# The Thomson cross-section of a free electron

## Conventions and claim

**Student:** A free electron in an X-ray beam is supposed to have a cross-section that contains neither the frequency nor Planck's constant, and an amplitude with a minus sign. A sign means nothing until you tell me what it is measured against.

**Lecturer:** Then we fix the conventions first. We use SI units. The electron has charge $-e$, with $e>0$, and mass $m$. Physical fields are the real parts of complex fields with the time factor $\mathrm e^{-i\omega t}$. The incident wave is

$$\mathbf E=E_0\,\mathbf u\,\mathrm e^{i(\mathbf k\cdot\mathbf r-\omega t)},\qquad k=\omega/c,\qquad \mathbf u^*\cdot\mathbf u=1,\qquad \mathbf k\cdot\mathbf u=0 .$$

The polarisation vector $\mathbf u$ may be complex, which covers circular and elliptical waves. Put the electron at the origin and observe at distance $r$ along a unit vector $\mathbf n$, at the scattering angle $\theta$ from $\mathbf k$. An analyser selects a unit polarisation $\mathbf u'$ perpendicular to $\mathbf n$. The amplitude $f$ is defined by the part of the scattered field that falls as $1/r$:

$$\mathbf u'^*\cdot\mathbf E_s=E_0\,f\,\frac{\mathrm e^{i(kr-\omega t)}}{r}.\tag{1}$$

Its phase is therefore measured against the incident field at the electron. Each wave has the mean intensity $\varepsilon_0c|\mathbf E|^2/2$, so the power sent through the area $r^2d\Omega$, divided by the incident intensity, is $d\sigma=|f|^2d\Omega$.

**Student:** And what do you claim for $f$?

**Lecturer:** That

$$f=-r_e\,\mathbf u'^*\cdot\mathbf u,\qquad \frac{d\sigma}{d\Omega}=r_e^2\,|\mathbf u'^*\cdot\mathbf u|^2,\qquad r_e=\frac{e^2}{4\pi\varepsilon_0mc^2},\tag{2}$$

and that the sum over final polarisations and directions is $\sigma_T=8\pi r_e^2/3$. We shall derive this once from the field of a driven charge and once from the transition rate of a photon.

## First derivation: the field of a driven charge

**Lecturer:** Treat the electron as a point charge obeying Newton's law, with no binding force, no drift velocity and no force from its own field. With the incident electric field evaluated at the origin,

$$m\ddot{\mathbf x}=-eE_0\,\mathbf u\,\mathrm e^{-i\omega t}.$$

The solution that oscillates about the origin is $\mathbf x=\mathbf x_0\mathrm e^{-i\omega t}$, with displacement and velocity amplitudes

$$\mathbf x_0=\frac{eE_0}{m\omega^2}\,\mathbf u,\qquad \mathbf v_0=-i\omega\mathbf x_0=-\frac{ieE_0}{m\omega}\,\mathbf u .\tag{3}$$

**Student:** You dropped the magnetic force. You also let the electron move while pretending that it feels the field at the origin.

**Lecturer:** One parameter controls both steps. In a plane wave $|\mathbf B|=|\mathbf E|/c$, so the magnetic force is at most $v/c$ times the electric force. The phase of the wave at the displaced electron differs from that at the origin by at most $k|\mathbf x_0|$. From (3),

$$\frac{|\mathbf v_0|}{c}=k|\mathbf x_0|=\frac{eE_0}{m\omega c}\equiv a .$$

Each correction multiplies a force that is already proportional to $E_0$. We take $a\ll1$ and keep the response linear in $E_0$, where neither correction enters.

**Student:** That gives me a trajectory. I want the radiated field derived too, because that is where a sign can get lost.

**Lecturer:** To first order in $E_0$ the current density of the electron has the amplitude

$$\mathbf J=-e\,\mathbf v_0\,\delta^3(\mathbf r)=\frac{ie^2E_0}{m\omega}\,\mathbf u\,\delta^3(\mathbf r).$$

We choose the retarded solution of Maxwell's equations, so that the scattered wave travels outwards. In the Lorenz gauge its vector potential is

$$\mathbf A_s(\mathbf r)=\frac{\mu_0}{4\pi}\int\mathbf J(\mathbf r')\,\frac{\mathrm e^{ik|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,d^3r'=\frac{i\,r_eE_0}{\omega}\,\mathbf u\,\frac{\mathrm e^{ikr}}{r},\tag{4}$$

where $\mu_0=1/(\varepsilon_0c^2)$ has turned $\mu_0e^2/(4\pi m)$ into $r_e$. The magnetic field is $\mathbf B_s=\nabla\times\mathbf A_s$. Away from the charge, the Ampère–Maxwell law gives $\mathbf E_s=(ic^2/\omega)\nabla\times\mathbf B_s$.

A derivative acting on $1/r$ or on $\mathbf n$ produces a further power of $1/r$. For the $1/r$ field we may thus replace $\nabla$ by $ik\mathbf n$, which gives

$$\mathbf E_s=-i\omega\,\mathbf n\times(\mathbf n\times\mathbf A_s)=i\omega\left[\mathbf A_s-\mathbf n(\mathbf n\cdot\mathbf A_s)\right].$$

Inserting (4), the two factors of $i$ make the minus sign:

$$\mathbf E_s=-r_eE_0\left[\mathbf u-\mathbf n(\mathbf n\cdot\mathbf u)\right]\frac{\mathrm e^{ikr}}{r}.\tag{5}$$

Project on $\mathbf u'$, use $\mathbf u'^*\cdot\mathbf n=0$ and compare with (1). The result is $f=-r_e\,\mathbf u'^*\cdot\mathbf u$.

**Student:** Surely the minus sign just reflects the negative charge.

**Lecturer:** The charge enters twice, once in the force and once in the current, so reversing it leaves (5) unchanged. The sign comes from the inertia of a free particle: since $\ddot{\mathbf x}=-\omega^2\mathbf x$, the displacement is opposite to the force. The induced dipole $-e\mathbf x_0$ is then opposite to the driving field. For $\mathbf u'=\mathbf u$ we have $f=-r_e=r_e\mathrm e^{i\pi}$, a phase shift of $\pi$.

If the scattering length is defined as this coefficient of the outgoing wave, it is $-r_e$. If it is defined by $f=-b$, the same wave has $b=+r_e$.

**Student:** I still object to the missing frequency. An oscillating dipole radiates a power proportional to $\omega^4$.

**Lecturer:** It does so at fixed dipole amplitude. By (3) our dipole amplitude is proportional to $\omega^{-2}$, and its square cancels the $\omega^4$.

Now sum over two orthonormal final polarisations. Together with $\mathbf n$ they form a complete basis, so

$$\sum_{\mathbf u'}|\mathbf u'^*\cdot\mathbf u|^2=1-|\mathbf n\cdot\mathbf u|^2 .$$

By isotropy $\int n_in_j\,d\Omega$ is proportional to $\delta_{ij}$. Its trace is $4\pi$, so it equals $(4\pi/3)\delta_{ij}$. Hence, for any incident polarisation,

$$\sigma_T=r_e^2\left(4\pi-\frac{4\pi}{3}\right)=\frac{8\pi}{3}r_e^2 .\tag{6}$$

The constants give $r_e$ = 2.818 fm and $\sigma_T$ = 6.652 × 10⁻²⁹ m², or 0.665 barn, with 1 barn defined as $10^{-28}$ m².

**Student:** Does that agree with the total power from Larmor's formula?

**Lecturer:** For a nonrelativistic charge that formula reads $P=e^2\langle\ddot x^2\rangle/(6\pi\varepsilon_0c^3)$. The real acceleration has the mean square $e^2E_0^2/(2m^2)$. Dividing $P$ by the intensity $\varepsilon_0cE_0^2/2$ gives $e^4/(6\pi\varepsilon_0^2m^2c^4)$, which is (6).

## Second derivation: the transition rate of a photon

**Student:** A photon carries momentum, so the electron has to recoil. Your electron stayed centred on the origin, and the frequency did not change.

**Lecturer:** Then we start afresh, with no trajectory and no classical radiation field. Take a nonrelativistic quantum particle without spin, with position $\mathbf x$ and momentum $\mathbf p$, coupled to the quantised field in the Coulomb gauge:

$$H=\frac{(\mathbf p+e\mathbf A)^2}{2m}+H_{\rm field}=\frac{p^2}{2m}+H_{\rm field}+\underbrace{\frac em\,\mathbf A\cdot\mathbf p}_{H_1}+\underbrace{\frac{e^2}{2m}A^2}_{H_2}.\tag{7}$$

The condition $\nabla\cdot\mathbf A=0$ makes $\mathbf p\cdot\mathbf A$ equal to $\mathbf A\cdot\mathbf p$. In a periodic box of volume $V$,

$$\mathbf A(\mathbf x)=\sum_{\mathbf k,\mathbf u}\sqrt{\frac{\hbar}{2\varepsilon_0V\omega}}\left(\mathbf u\,\hat a_{\mathbf k\mathbf u}\,\mathrm e^{i\mathbf k\cdot\mathbf x}+\mathbf u^*\,\hat a^\dagger_{\mathbf k\mathbf u}\,\mathrm e^{-i\mathbf k\cdot\mathbf x}\right),\tag{8}$$

where $\hat a$ removes a photon and $\hat a^\dagger$ creates one. The initial state has an electron of zero momentum and one photon $(\mathbf k,\mathbf u)$. The final state has one photon in a different mode $(\mathbf k',\mathbf u')$, of frequency $\omega'=ck'$. We work to order $e^2$ in the transition amplitude and define

$$\eta=\frac{\hbar\omega}{mc^2},$$

which we take to be less than 1.

**Student:** At order $e^2$ there are two contributions, $H_2$ once and $H_1$ twice. You cannot simply choose the convenient one.

**Lecturer:** We evaluate both. With $H_1$ acting twice, the electron either absorbs first or emits first. The energy denominators are $\hbar\omega(1-\eta/2)$ and $-\hbar\omega'-\hbar^2k'^2/(2m)$, and neither vanishes. In both orders the first step applies $\mathbf A\cdot\mathbf p$ to a state of zero momentum and gives zero. So this contribution vanishes for our initial state.

In $H_2$, two cross terms of $A^2$ remove the first photon and create the second, one for each order of the two operators. Both carry the factor $\mathrm e^{i(\mathbf k-\mathbf k')\cdot\mathbf x}$, which gives the electron the momentum $\hbar(\mathbf k-\mathbf k')$. The matrix element to that state is

$$\mathcal M=\frac{e^2}{2m}\cdot2\cdot\frac{\hbar\;\mathbf u'^*\cdot\mathbf u}{2\varepsilon_0V\sqrt{\omega\omega'}}=\frac{2\pi\hbar c^2r_e}{V\sqrt{\omega\omega'}}\;\mathbf u'^*\cdot\mathbf u .\tag{9}$$

**Student:** There is my recoil. Keep it in the energy balance.

**Lecturer:** The final energy is $E_f=\hbar ck'+\hbar^2|\mathbf k-\mathbf k'|^2/(2m)$, and it must equal $\hbar\omega$. With $s=\omega'/\omega$ and $w=\cos\theta$ this reads

$$1-s=\frac{\eta}{2}\left(1+s^2-2sw\right).\tag{10}$$

For $\eta<1$ this quadratic has one positive root. The right side is non-negative, so $s\le1$. The bracket is then at most 4, and $0\le1-s\le2\eta$.

Fermi's golden rule gives the rate into the solid angle $d\Omega$, for one final polarisation, as

$$d\Gamma=\frac{2\pi}{\hbar}\,|\mathcal M|^2\,\frac{Vk'^2\,d\Omega}{(2\pi)^3}\,\frac{1}{dE_f/dk'},\qquad \frac{dE_f}{dk'}=\hbar c\left[1+\eta(s-w)\right].$$

One photon in the box has the flux $c/V$. Divide the rate by this flux and insert (9):

$$\frac{d\sigma}{d\Omega}=\frac Vc\,\frac{2\pi}{\hbar}\,\frac{4\pi^2\hbar^2c^4r_e^2}{V^2\omega\omega'}\,\frac{Vk'^2\,|\mathbf u'^*\cdot\mathbf u|^2}{8\pi^3\hbar c\,[1+\eta(s-w)]}.$$

The volume, the powers of $\pi$ and the explicit factors of $\hbar$ cancel. With $c^2k'^2/(\omega\omega')=s$ we are left with

$$\frac{d\sigma}{d\Omega}=r_e^2\,|\mathbf u'^*\cdot\mathbf u|^2\,\frac{s}{1+\eta(s-w)}.\tag{11}$$

Planck's constant survives through $\eta$. As $\eta\to0$, $s$ tends to 1, the last factor tends to 1, and we recover the differential cross-section in (2).

**Student:** If the two routes are to be independent, you should not borrow the angular integral from the first.

**Lecturer:** Resolve the incident polarisation perpendicular and parallel to the scattering plane, $\mathbf u=C_\perp\mathbf u_\perp+C_\parallel\mathbf u_\parallel$, and use the corresponding basis for the final photon. The perpendicular vectors coincide, the parallel ones have the scalar product $\cos\theta$, and the mixed products vanish. The polarisation sum is therefore $|C_\perp|^2+|C_\parallel|^2w^2$.

As the scattering plane turns once about the beam, $|C_\perp|^2$ and $|C_\parallel|^2$ each average to $1/2$. The sum averages to $(1+w^2)/2$, which is also the polarisation factor of an unpolarised beam at any fixed azimuth.

Equation (10) gives $s=1-\eta(1-w)+O(\eta^2)$, so the last factor in (11) is $1-2\eta(1-w)+O(\eta^2)$. The term odd in $w$ integrates to zero, and

$$\sigma=\pi r_e^2\int_{-1}^{1}(1+w^2)\left[1-2\eta(1-w)\right]dw+O(\eta^2)=\frac{8\pi}{3}r_e^2\left[1-2\eta+O(\eta^2)\right].\tag{12}$$

The limit $\eta\to0$ is $\sigma_T$, and the linear term is the leading effect of your recoil in the Hamiltonian (7).

**Student:** But the golden rule squares the matrix element. You have lost the phase shift.

**Lecturer:** We recover it from the perturbed state. In the limit $\eta\to0$ the recoil energy drops out of the denominator, and each final mode has the coefficient $\mathcal M/[\hbar c(k-k'+i0)]$. The infinitesimal $+i0$ selects outgoing waves. Read the joint amplitude of electron and photon at the electron position $\mathbf x=0$, where the recoil factor $\mathrm e^{i(\mathbf k-\mathbf k')\cdot\mathbf x}$ is 1. Relative to the incident mode $\mathbf u\,\mathrm e^{i\mathbf k\cdot\mathbf r}$, the scattered photon wave is

$$\boldsymbol\psi_s(\mathbf r)=\frac{V}{(2\pi)^3}\int d^3k'\sum_{\mathbf u'}\mathbf u'\,\frac{\mathcal M\,\mathrm e^{i\mathbf k'\cdot\mathbf r}}{\hbar c\,(k-k'+i0)}.$$

At large $r$ the angular integral leaves an outgoing term $2\pi\,\mathrm e^{ik'r}/(ik'r)$ from $\mathbf k'$ along $\mathbf n$, and an incoming term from the opposite direction. The pole at $k'=k+i0$ lies in the upper half-plane. It contributes to the outgoing term, whose contour is turned upwards, and not to the incoming term, whose contour is turned downwards. The residue gives the $1/r$ wave:

$$\mathbf u'^*\cdot\boldsymbol\psi_s\simeq\frac{V}{(2\pi)^3\hbar c}\,\frac{2\pi}{ir}\,(-2\pi i)\,k\,\mathcal M\,\mathrm e^{ikr}=-\frac{Vk\,\mathcal M}{2\pi\hbar c}\,\frac{\mathrm e^{ikr}}{r}.$$

With (9) at $\omega'=\omega$, the coefficient of the outgoing wave is

$$f=-\frac{Vk\,\mathcal M}{2\pi\hbar c}=-r_e\,\mathbf u'^*\cdot\mathbf u .\tag{13}$$

On this route the phase shift of $\pi$ comes from the positive sign of the interaction $e^2A^2/(2m)$.

## A nucleus, and a path through nitrogen

**Student:** A nucleus has more charge than an electron. Why should it not scatter more strongly?

**Lecturer:** Treat it as a free point charge $Ze$ of mass $M$. In both derivations the particle enters the amplitude through its squared charge divided by its mass, so

$$f_{\rm nuc}=-Z^2\,\frac mM\,r_e\,\mathbf u'^*\cdot\mathbf u .\tag{14}$$

The sign is that of the electron. For nitrogen, with $Z$ = 7 and $M$ taken as 14 amu, the amplitude ratio $Z^2m/M$ is 0.00192. The ratio of the cross-sections is its square, 3.69 × 10⁻⁶.

**Student:** Then give me a number for a beam of 17.5 keV crossing 10 cm of dry N₂ at 100 kPa, that is, 1 bar.

**Lecturer:** We define a model of that path. It is an ideal gas at an assumed temperature of 300 K. Each molecule supplies $2Z=14$ electrons, which we treat as free, at rest and placed independently at random. Thomson scattering is the model's sole loss from the beam.

At pressure $p_0$ the molecular density is $p_0/(k_BT)$ = 2.41 × 10¹⁹ cm⁻³, and the electron density is $n_e$ = 3.38 × 10²⁰ cm⁻³. A slice of thickness $dz$ removes the fraction $n_e\sigma_T\,dz$ of the intensity. Over the length $L$,

$$\frac{I(L)}{I(0)}=\mathrm e^{-\tau},\qquad \tau=n_e\sigma_TL .\tag{15}$$

The model gives $\tau$ = 0.00225, so it scatters 0.225% of the beam. Adding the intensities from the two nuclei of each molecule would raise $\tau$ by the fraction $Z^3(m/M)^2$ = 5.27 × 10⁻⁷.

**Student:** You added intensities, although you have just shown that each electron scatters with a definite phase.

**Lecturer:** That step uses the independent positions. An electron at $\mathbf x_j$ has the extra phase factor $\mathrm e^{i\mathbf q\cdot\mathbf x_j}$, with $\mathbf q=\mathbf k-\mathbf k'$. For $N$ independent electrons with the same distribution,

$$\Big\langle\Big|\sum_j\mathrm e^{i\mathbf q\cdot\mathbf x_j}\Big|^2\Big\rangle=N+N(N-1)\,\big|\langle\mathrm e^{i\mathbf q\cdot\mathbf x}\rangle\big|^2 .$$

For a uniform distribution the second term is the forward diffraction peak of the whole illuminated volume, which the model counts with the transmitted beam. The first term gives (15). If the 14 electrons of a molecule sat at one point instead, they would scatter $14^2$ times as strongly as one electron, rather than 14 times. The value of $\tau$ thus belongs to the model of independent free electrons, and we make no claim that it is the attenuation of real nitrogen.

## What each route assumes

**Student:** Now separate the premises. Which belong to which argument?

**Lecturer:** Both routes take a structureless, nonrelativistic particle without spin or binding force, and both observe the wave far from it, at $kr\gg1$. The remaining premises differ.

| Premise | Driven charge | Photon transition |
|---|---|---|
| Field | Classical plane wave obeying Maxwell's equations | Quantised field in the Coulomb gauge, with one photon |
| Electron | Newtonian point charge without drift | Quantum particle with zero initial momentum |
| Expansion | First order in $a$, with the self-force omitted | Order $e^2$ in the amplitude, with the golden rule for the rate |
| Final frequency | Equal to $\omega$, by linear response | Fixed by (10), and equal to $\omega$ as $\eta\to0$ |
| Outgoing wave | Retarded potential | The $+i0$ in the denominator |

**Student:** The first route omits the self-force, yet the electron radiates. How large is the force that you left out?

**Lecturer:** The Abraham–Lorentz force on a nonrelativistic point charge is $e^2/(6\pi\varepsilon_0c^3)$ times the time derivative of its acceleration. On the motion (3), its amplitude divided by that of $m\ddot{\mathbf x}$ is

$$\frac{e^2\omega}{6\pi\varepsilon_0mc^3}=\frac23\,kr_e=\frac23\,\alpha\eta,$$

where $\alpha=e^2/(4\pi\varepsilon_0\hbar c)$ is the fine-structure constant. The first route therefore takes $a\ll1$ and $kr_e\ll1$.

Our beam has the wavelength 0.708 Å, and this force ratio is 1.67 × 10⁻⁴. The condition $a\ll1$ means that $E_0$ lies far below $m\omega c/e$ = 4.53 × 10¹⁶ V/m.

**Student:** And if I make the beam weak enough, does the recoil go away as well?

**Lecturer:** No: $a$ is proportional to the field amplitude, whereas $\eta$ is fixed by the energy of one photon. At 17.5 keV, $\eta$ = 0.0342. The linear term in (12) then lowers the cross-section, and with it the model's $\tau$, by 6.8% of the Thomson value, however weak the beam. The first route yields the frequency-independent $\sigma_T=8\pi r_e^2/3$ directly from its premises, and the second yields it as the limit $\hbar\omega/(mc^2)\to0$.

The total cross-section $\sigma/\sigma_T$ is plotted against the photon energy, with (11) summed over final polarisations and integrated over directions, beside its expansion $1-2\eta$ from (12) and the constant value of the first route. The two routes meet at low energy, and at our 17.5 keV the linear term still accounts for most of the recoil correction. At higher energies it overstates the decrease that follows from the nonrelativistic Hamiltonian (7).

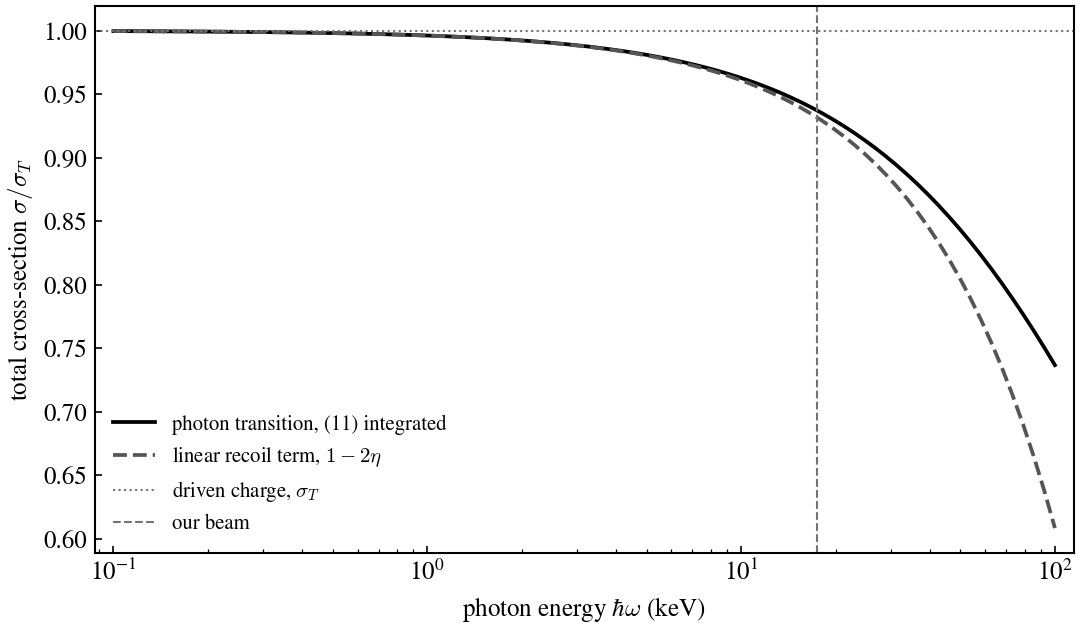

